# The noise cost of a double-EWMA controller

**Process.** Run $t$ of a process has output

$$y_t=\alpha+\delta t+b\,u_{t-1}+w_t ,$$

where $u_{t-1}$ is the recipe set after run $t-1$ has been measured, $b$ is the true gain and $\delta$ is a constant drift per run. The noise $w_t$ has zero mean and variance $\sigma^2$ and is uncorrelated from run to run.

**Controller.** With target $T$, model gain $b_0$ and error $e_t=y_t-T$, the controller updates an intercept estimate $a_t$ and a drift estimate $D_t$:

$$a_t=a_{t-1}+D_{t-1}+L_1e_t,\qquad D_t=D_{t-1}+L_2e_t,\qquad u_t=\frac{T-a_t-D_t}{b_0}.$$

The effective weights are $p=L_1b/b_0$ and $q=L_2b/b_0$. All parameters are constant in time, and the starting values $a_0$ and $D_0$ are fixed numbers.

At each **Predict** mark, stop and write down your answer before reading on.

## Problem 1. Find the closed loop

Write the error as $e_t=w_t-x_{t-1}$, so that $-x_{t-1}$ is the part of the error fixed before run $t$. Find a pair of recursions for $x_t$ and a second variable $v_t$ in which $\delta$ does not appear.

### Solution

Insert the recipe into the process equation:

$$e_t=\alpha+\delta t-T+\frac{b}{b_0}\,(T-a_{t-1}-D_{t-1})+w_t .$$

Therefore

$$x_{t-1}=\frac{b}{b_0}(a_{t-1}+D_{t-1}-T)+T-\alpha-\delta t .$$

Adding the two updates gives $a_t+D_t=a_{t-1}+D_{t-1}+D_{t-1}+(L_1+L_2)e_t$. Hence

$$x_t=x_{t-1}+\frac{b}{b_0}D_{t-1}-\delta+(p+q)e_t .$$

**Predict:** which choice of $v_t$ absorbs the drift?

Take $v_t=(b/b_0)D_t-\delta$, the error of the scaled drift estimate. Since $\delta$ is constant, $v_t=v_{t-1}+q\,e_t$. Replacing $e_t$ by $w_t-x_{t-1}$ gives

$$\begin{aligned}
x_t&=(1-p-q)\,x_{t-1}+v_{t-1}+(p+q)\,w_t,\\
v_t&=-q\,x_{t-1}+v_{t-1}+q\,w_t .
\end{aligned}$$

The drift now enters through the starting values alone.

## Problem 2. Find when the loop settles

For which $p$ and $q$ do the effects of the starting values die out? What is then the long-run mean of $e_t$?

### Solution

The recursion matrix is

$$A=\begin{pmatrix}1-p-q&1\\-q&1\end{pmatrix},$$

with trace $2-p-q$ and determinant $1-p$. Its characteristic polynomial is

$$f(z)=z^2-(2-p-q)z+1-p .$$

By the Jury criterion, both roots of this real quadratic lie inside the unit circle if and only if $f(1)>0$, $f(-1)>0$ and $|1-p|<1$.

**Predict:** what does $f(1)$ reduce to?

It reduces to $q$, while $f(-1)=4-2p-q$. The conditions are therefore

$$p>0,\qquad q>0,\qquad 2p+q<4 ,$$

because the last two already imply $p<2$.

Under these conditions the means of $x_t$ and $v_t$ tend to zero, and so does the mean of $e_t$. A constant drift leaves no steady offset. The variances and the covariance also converge to values independent of the start.

## Problem 3. Find the output variance

Let $X$ and $V$ be the long-run variances of $x_t$ and $v_t$, and let $C$ be their covariance, all in units of $\sigma^2$. Find the inflation factor $G=\operatorname{Var}(e_t)/\sigma^2$.

### Solution

The variable $x_{t-1}$ depends on noise up to run $t-1$, so it is uncorrelated with $w_t$. This gives $G=1+X$.

In the long run each second moment reproduces itself from one run to the next. With $k=p+q$, the three balances are

$$\begin{aligned}
V&=V-2qC+q^2X+q^2,\\
C&=(1-k)(C-qX)+V-qC+kq,\\
X&=(1-k)^2X+2(1-k)C+V+k^2 .
\end{aligned}$$

**Predict:** which balance should be used first?

In the first one $V$ cancels, leaving

$$C=\tfrac12 q(X+1)=\tfrac12 qG .$$

Solve the second balance for $V$ and use $X=G-1$ and $k-q=p$:

$$V=(k+q)C+(1-k)qX-kq=qG\left(1-\tfrac p2\right)-q .$$

Put both results into the third balance and collect the terms in $G$:

$$G\left[1-(1-k)^2-q(1-k)-q\left(1-\tfrac p2\right)\right]=1-(1-k)^2-q+k^2 .$$

The right side is $2k-q=2p+q$. The bracket is

$$2k-k^2-2q+qk+\tfrac12pq=2p-kp+\tfrac12pq=\tfrac12\,p\,(4-2p-q).$$

The result is

$$\boxed{\frac{\operatorname{Var}(y_t)}{\sigma^2}=G=\frac{2(2p+q)}{p\,(4-2p-q)}}$$

for $p>0$, $q>0$ and $2p+q<4$. Since $T$ is constant, $y_t$ and $e_t$ have the same variance.

## Problem 4. Separate out the price of drift removal

A single-EWMA controller uses $a_t=a_{t-1}+L_1e_t$ and $u_t=(T-a_t)/b_0$. Compare its variance and its offset with those of the double controller at the same $p$, for $0<p<2$.

### Solution

Again write $e_t=w_t-x_{t-1}$, now with $D_t$ absent. The steps of Problem 1 give

$$x_t=(1-p)x_{t-1}+p\,w_t-\delta .$$

**Predict:** what is the long-run mean error?

The mean of $x_t$ settles at $-\delta/p$, so the mean error is $+\delta/p$. The variance balance $X=(1-p)^2X+p^2$ gives $X=p/(2-p)$, and hence

$$G_1=1+\frac{p}{2-p}=\frac{2}{2-p}.$$

This is also the limit of $G$ as $q\to0$. The added cost of the drift estimate is the difference

$$G-G_1=\frac{2\left[(2p+q)(2-p)-p(4-2p-q)\right]}{p(2-p)(4-2p-q)}=\frac{4q}{p(2-p)(4-2p-q)} .$$

It is positive throughout the stable region. Thus $G-1$ is the whole cost of feedback under white noise, and $G-G_1$ is the part paid for removing the drift offset.

To weigh this price against the benefit, compare mean squared errors about the target:

$$M_1=\sigma^2G_1+\frac{\delta^2}{p^2},\qquad M_2=\sigma^2G .$$

The double controller has the smaller mean squared error when $|\delta|>\delta_*$, where

$$\delta_*=p\,\sigma\sqrt{G-G_1}=2\sigma\sqrt{\frac{pq}{(2-p)(4-2p-q)}} .$$

## Problem 5. Apply the result to CMP removal

A chemical-mechanical polishing (CMP) step is controlled through its polish time. Here $y_t$ is the removed thickness, $u_t$ the polish time and $b$ the removal rate. The effective weights are $p=$ 0.3 and $q=$ 0.05. For a model process, assume a noise standard deviation $\sigma=$ 6 nm and a drift $\delta=$ 1 nm per run. Find the variance inflation, and decide which controller has the smaller mean squared error.

### Solution

First check stability: $p$ and $q$ are positive, and $2p+q=$ 0.650 is below 4. The boxed formula then gives

$$G=\frac{2(2p+q)}{p(4-2p-q)},\quad\text{with value}$$

**1.294**.

The output variance is therefore 29.4% above that of the noise, and the standard deviation is 13.7% above $\sigma$.

**Predict:** how much of the variance increase would remain with the single controller?

Its factor is $G_1=$ 1.176, an increase of 17.6% of $\sigma^2$. The drift estimate adds the remaining 11.7% of $\sigma^2$.

For the assumed noise and drift, the two controllers compare as follows.

| Quantity | Single EWMA | Double EWMA |
|---|---:|---:|
| Mean error (nm) | 3.33 | 0 |
| Standard deviation (nm) | 6.51 | 6.82 |
| Root-mean-square error (nm) | 7.31 | 6.82 |

The break-even drift is $\delta_*=$ 0.616 nm per run. The assumed drift exceeds it, so the double controller has the smaller mean squared error in this model. At zero drift the order reverses: the single controller then has no offset either, and its variance is smaller.

The single and double controllers are compared here by their root-mean-square errors as the drift $\delta$ varies, with $p=$ 0.3, $q=$ 0.05 and $\sigma=$ 6 nm held fixed. The single controller's error grows with the drift and crosses the constant level of the double controller at $\delta_*$.

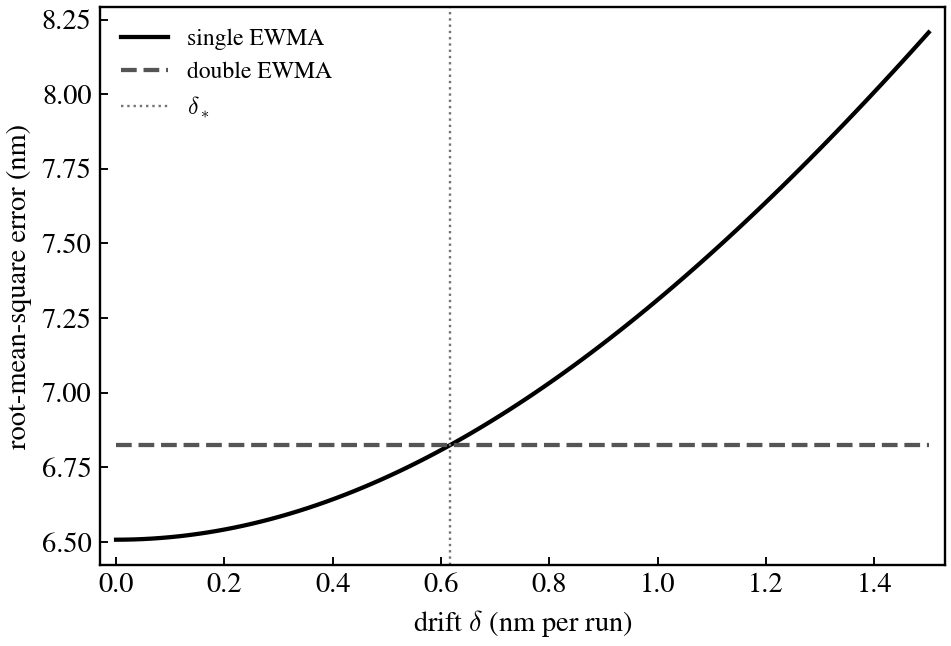

